Hard corrugated wall: eikonal intensities and the Rayleigh limit

1. Setup and result

The z axis points out of the crystal. The particle moves in z > ζ(R), with R = (x, y), and its wave function ψ vanishes on the wall z = ζ(R). With g = 2π/d, two walls of period d are treated:

- two-cosine wall: ζ = h[cos(gx) + cos(gy)], at normal incidence (K = 0);
- one-cosine wall: ζ = h cos(gx), with any parallel wave vector K along the grooves, that is, along y.

In both cases K·G = 0 for every reciprocal vector G, and K·∇ζ = 0. Above the crests

ψ = exp(iK·R − i kᵢ z) + Σ_G A_G exp[i(K + G)·R + i k_G z],
k_G = √(kᵢ² − |G|²), Im k_G ≥ 0.

Here kᵢ > 0 is the magnitude of the incident normal wave number. An order with real k_G is open. Conservation of current gives its probability P_G = (k_G/kᵢ)|A_G|², and these add up to 1.

Eikonal intensities. For |G|/kᵢ → 0 at fixed h kᵢ, the two-cosine wall gives, to leading order,

P_mn = (k_G/kᵢ) J_m(c)² J_n(c)², c = h(kᵢ + k_G), G = g(m, n).

The one-cosine wall gives P_m = (k_G/kᵢ) J_m(c)². The rainbow lies at |m| = c.

Rayleigh limit. For the one-cosine wall the plane-wave expansion converges everywhere on the surface for gh < 0.448, and fails to do so above this value under the conditions given in section 4.

2. Route 1: boundary condition and reflection

2a. Intensities

Put the expansion on the wall and divide by exp(iK·R):

Σ_G A_G exp(iG·R + i k_G ζ) = −exp(−i kᵢ ζ). (1)

Multiply by exp(−iG′·R − i k_G′ ζ) and average over a surface cell, written ⟨…⟩:

Σ_G M_G′G A_G = −I_G′, (2)
M_G′G = ⟨exp[i(G − G′)·R + i(k_G − k_G′)ζ]⟩,
I_G = ⟨exp[−iG·R − i(kᵢ + k_G)ζ]⟩.

Keep a finite set of orders. The phase in M contains

h|k_G − k_G′| = h| |G|² − |G′|² |/(k_G + k_G′),

which tends to zero in the eikonal limit. So M tends to the unit matrix and A_G = −I_G.

For the two-cosine wall I_G is a product of two integrals. With ξ = gx,

(1/2π) ∫₀^2π exp(−imξ − ic cos ξ) dξ = (−i)^m J_m(c).

Hence A_G = −(−i)^(m+n) J_m(c) J_n(c), and the current factor k_G/kᵢ gives the stated P_mn. For one cosine only the factor in m remains.

The rainbow follows from the phase −mξ − c cos ξ. It is stationary where m = c sin ξ, which has real solutions for |m| ≤ c. At |m| = c two of them merge and the second derivative c cos ξ vanishes.

Because c depends on the order, |m| = c is an equation for m. For the one-cosine wall write mg = kᵢ sin φ and k_G = kᵢ cos φ. Then sin φ/(1 + cos φ) = gh, so tan(φ/2) = gh. The deflection φ is twice the steepest slope angle of the wall, and the rainbow order is

m_r = (kᵢ/g) · 2gh/(1 + g²h²). (3)

2b. Where the expansion converges

Take the one-cosine wall, with η = gh, and drop the common factor exp(iKy). The remaining field u(x, z) obeys ∇²u + kᵢ²u = 0. Let w = x + iz and flatten the wall with

w = W(t) = t + ih cos(gt), gt = ξ + iτ.

Real t gives the wall. The derivative W′ = 1 − iη sin(gt) has real part 1 + η cos ξ sinh τ. Define σ by

sinh σ = 1/η.

In the strip |τ| < σ this real part is positive. The strip is convex, so W is one-to-one there (Noshiro–Warschawski theorem). Its upper half maps into the vacuum and its lower half maps below the wall.

The lower edge τ = −σ maps onto the curve

gx = ξ − sin ξ, gz = η cosh σ cos ξ − σ.

The highest points of this curve lie under the crests, at

z_s = (η cosh σ − σ)/g = (coth σ − σ)/g. (4)

Every point below the wall but above the height z_s therefore lies in the image of the lower half strip.

In the variable t the wave equation becomes ∇²u + kᵢ²|W′|²u = 0. Its coefficient is an entire function of ξ and τ, and u = 0 on the straight line τ = 0. Lewy's reflection theorem, which holds under these conditions, continues u into the mirror half of the strip. So u is analytic for all z > z_s.

At each such height u exp(−i·0·x) = u is periodic in x and has an absolutely convergent Fourier series. Each Fourier coefficient obeys an ordinary differential equation in z, so it keeps the form it has above the crests. The plane-wave expansion thus converges for z > z_s. It converges on the whole wall if z_s lies below the troughs, z_s < −h.

For the converse, take the static limit kᵢ → 0, where u is harmonic and grows like z. Then u = Im F(w), where F maps the vacuum one-to-one onto the upper half-plane and

F(w) = w + Σ_{n≥0} b_n exp(ingw).

The function p(t) = F(W(t)) is real on the real axis, so it continues by reflection. At gt = iσ, W′ = 2 and F′ ≠ 0, hence p′ ≠ 0. By reflection p′ ≠ 0 at gt = −iσ as well, but there W′ = 0. Therefore F′ = p′/W′ diverges at height z_s, and the series in exp(igw) diverges below that height. The symmetry x → −x makes every b_n imaginary, so at a trough the terms of u have magnitude |b_n|exp(ngh). They are unbounded if z_s > −h.

The boundary between the cases is z_s = −h. With h = 1/(g sinh σ), equation (4) gives

σ = coth σ + 1/sinh σ = coth(σ/2). (5)

The left side rises with σ and the right side falls, so there is one root, σ = 1.5434. It gives η = 1/sinh σ = 0.44774. Smaller η means larger σ and a lower z_s, hence convergence.

The scaled height gz is plotted against η = gh for the one-cosine wall, once for z_s from equation (4) and once for the troughs, z = −h. The curves cross at η = 0.448. To the left of the crossing z_s lies below the troughs, so the expansion converges on the whole wall; to the right z_s lies above them.

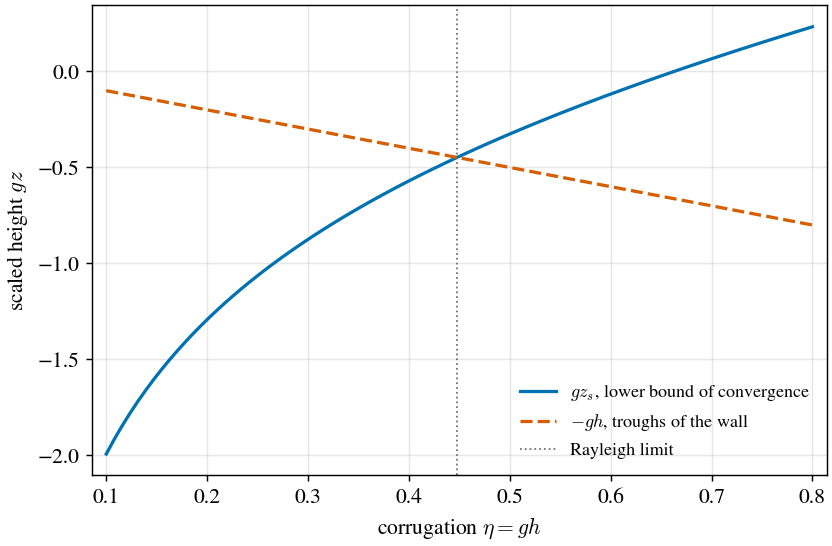

3. Route 2: Green's theorem and surface source

3a. Intensities

This route never puts the plane-wave expansion on the wall. Let N = (−∇ζ, 1) and define the surface source

s(R) = exp(−iK·R) N·∇ψ, taken on the wall.

Apply Green's theorem between the wall and a plane above the crests, to ψ and a test wave φ that obeys the same wave equation. Since ψ = 0 on the wall,

⟨φ ∂ψ/∂z − ψ ∂φ/∂z⟩ on the plane = ⟨φ N·∇ψ⟩ on the wall.

The test waves φ = exp[−i(K + G)·R ∓ i k_G z] give, for the upper and the lower sign,

2i k_G A_G = ⟨s exp(−iG·R − i k_G ζ)⟩, (6)
−2i kᵢ δ_G0 = ⟨s exp(−iG·R + i k_G ζ)⟩. (7)

Equation (7) determines the source. Try s = −2i kᵢ exp(−i kᵢ ζ), which is twice the source of the incident wave alone. The right side of (7) becomes

−2i kᵢ ⟨exp[−iG·R + i(k_G − kᵢ)ζ]⟩,

and h(k_G − kᵢ) → 0 in the eikonal limit, so (7) is satisfied in that limit. Equation (6) then yields

A_G = −(kᵢ/k_G) I_G. (8)

Since kᵢ/k_G → 1, this is the amplitude of route 1 to leading order, with the same Bessel functions and the same P_mn.

3b. Where the expansion converges

For the one-cosine wall let G = ng with |n| → ∞. Then k_G approaches i|G|, and for n > 0 equation (6) becomes

−2|G| A_G ≈ ⟨s(x) exp{|G|[h cos(gx) − ix]}⟩.

The exponent is stationary where η sin(gx) = −i. One solution is gx = −iσ, with sinh σ = 1/η. Shift the integration line down to gx = ξ − iσ; the end pieces cancel by periodicity. On this line the real part of the bracket is (η cosh σ cos ξ − σ)/g, whose maximum within one period is at ξ = 0. Its value there is z_s of equation (4).

With η cosh σ = √(1 + η²), the Gaussian integral about the maximum gives

A_G ≈ −s(x_s) exp(|G|z_s) / {2|G| [2π|n|√(1 + η²)]^(1/2)}, (9)

where gx_s = −iσ. Negative n gives the same exponent from the mirrored point gx = +iσ.

On the wall the term of order G is multiplied by exp(−|G|ζ), so its size is governed by exp{|G|[z_s − ζ(x)]}. All points converge if z_s < −h. The terms grow without bound at the troughs if z_s > −h. The condition z_s = −h is again equation (5), with the same limiting η.

4. What each route assumes

Route 1, intensities: the expansion may be used on the wall, a finite set of orders suffices, and |G|/kᵢ is small at fixed h kᵢ. For the one-cosine wall the first premise is secured by η < 0.448; for the two-cosine wall it is an assumption.

Route 1, limit: the wall is one cosine. Convergence below the limit is derived for any kᵢ. Divergence above it is derived for the static field.

Route 2, intensities: the source obtained in the eikonal limit of (7) is used in (6). Convergence of the expansion on the wall is not needed.

Route 2, limit: s(x) can be continued analytically to the shifted line and is not zero at the stationary points. The eikonal source meets both conditions, because it is an exponential of an entire function.

Away from the limit the prefactors differ. Route 1 gives (k_G/kᵢ)|I_G|², whereas route 2 gives (kᵢ/k_G)|I_G|². A weak corrugation shows the difference. To first order in h, equation (1) gives A_G = 2i kᵢ ζ_G for G ≠ 0, where ζ_G is the Fourier coefficient of ζ, so P_G = 4kᵢk_G|ζ_G|². With r = k_G/kᵢ, route 1 gives this value times (1 + r)²/4, and route 2 gives it times (1 + r)²/(4r²). For an open order with G ≠ 0 the first is too small and the second too large.

5. Hydrogen along LiF ⟨110⟩

Consider H atoms of 1000 eV that meet a LiF(001) surface at a glancing angle of 0.03 rad, along ⟨110⟩. The normal energy is E sin²θ = 0.900 eV, which gives kᵢ = 20.8 Å⁻¹.

The lattice constant is 4.028 Å (compiled value, NSF PAR, room temperature). Like rows on this face are d = a/√2 = 2.85 Å apart, where a is the lattice constant. The model wall is assumed to be one cosine across the rows and uniform along them, with an assumed amplitude h = 0.08 Å. Momentum along the rows is then conserved, and kᵢ is set by the normal energy.

The model has η = 0.176, below the Rayleigh limit, which for this period corresponds to h = 0.203 Å. Equation (3) puts the rainbow at m_r = 3.23.

Since the expansion converges on this wall, (1) can be solved numerically. Projection on exp(ipgx) gives

Σ_n i^(p−n) J_(p−n)(k_n h) A_n = −(−i)^p J_p(kᵢh),

solved here for p and n from −9 to 9, which are all the open orders. Probabilities for +m and −m are equal.

m: route 1; route 2; solution of (1)
0: 0.123; 0.123; 0.122
1: 0.044; 0.045; 0.046
2: 0.224; 0.234; 0.235
3: 0.116; 0.130; 0.128
4: 0.022; 0.027; 0.026
Sum over all open orders: 0.941; 1.000; 1.000

In route 1 the strongest orders are m = ±2, inside the rainbow angle.